A planet's radial motion is confined between two turning points, fixed by its energy and angular momentum. The same construction works for one nonrelativistic electron bound to a point nucleus of charge $Z$. Let its orbital be $P(r)/r$ times a spherical harmonic, and let its energy be $-\varepsilon/2$ in hartree. The radial equation gives

$$-\frac{P''}{P}=\frac{2Z}{r}-\frac{\Lambda}{r^2}-\varepsilon ,\qquad \Lambda=l(l+1).$$

The right side is also the squared radial momentum of a Kepler orbit with squared angular momentum $\Lambda$. The grey region is therefore where the classical particle may move. Neither $Z$ nor $l$ is written on the plot, but the black curve contains both.

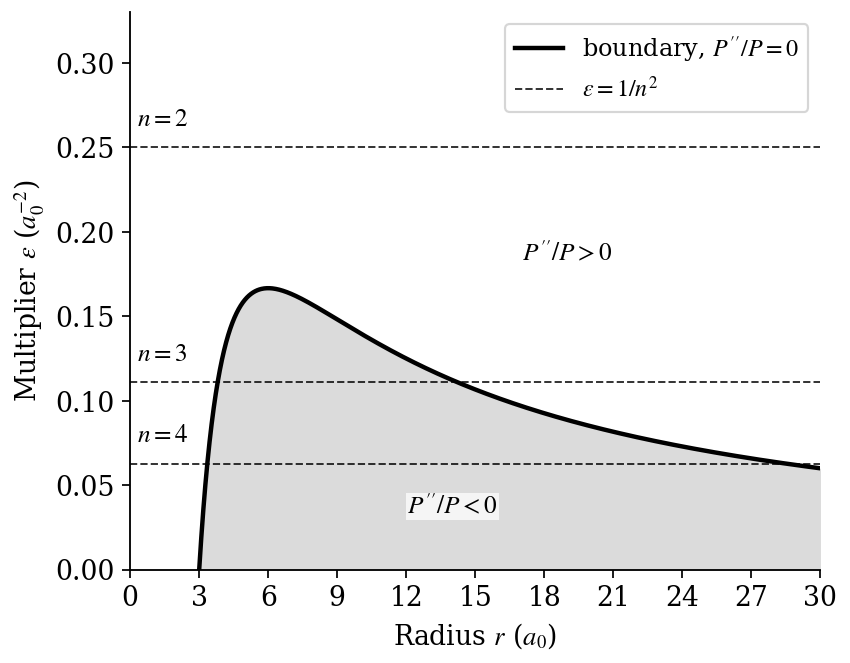

Start at the summit. Its radius is $\Lambda/Z$ and its height $Z^2/\Lambda$, so radius times height is $Z$. The product of the two readings is 1: the nucleus is a proton. The summit radius in $a_0$ is then $\Lambda$ itself, and of the candidates 2, 6 and 12 for $l=1,2,3$, only the one for a $d$ electron fits. The foot of the curve, at half the summit radius, adds no further information: that ratio holds for every $Z$ and every $l>0$.

**What carries over.** Follow the $n=3$ line to its two crossings with the curve. In the Kepler problem these are the nearest and farthest points of an ellipse. Half their sum is the semimajor axis, $a=9\,a_0$; their difference divided by their sum is the eccentricity, $e\approx0.58$. So 3d, which has the largest $l$ allowed for $n=3$ and is often called a circular state, corresponds to a distinctly elongated orbit. The correspondence even gives the right mean radius: the classical time average,

$$a\left(1+\tfrac12e^2\right)=10.5\,a_0,$$

equals the quantum expectation value for 3d.

**What changes.** A planet can have the energy of the summit, where the two turning points merge and the orbit is a circle. The electron cannot. On a horizontal line that touches or clears the summit, $P''/P$ is nowhere negative, so a function that rises from zero at the nucleus never bends back towards the axis. A bound state needs a stretch of grey wide enough to turn $P$ over. The $n=2$ line has none, which is why there is no 2d state; the first level that works lies well below the summit.

The distribution along the radius changes too. The planet spends most time per unit radius near its turning points, where its radial speed vanishes. For 3d, $P\propto r^3e^{-r/3}$ with $r$ in $a_0$, so $P^2$ has a single maximum, midway between the crossings. At the crossings themselves $P$ only has inflection points, and its tails continue into the white regions on both sides.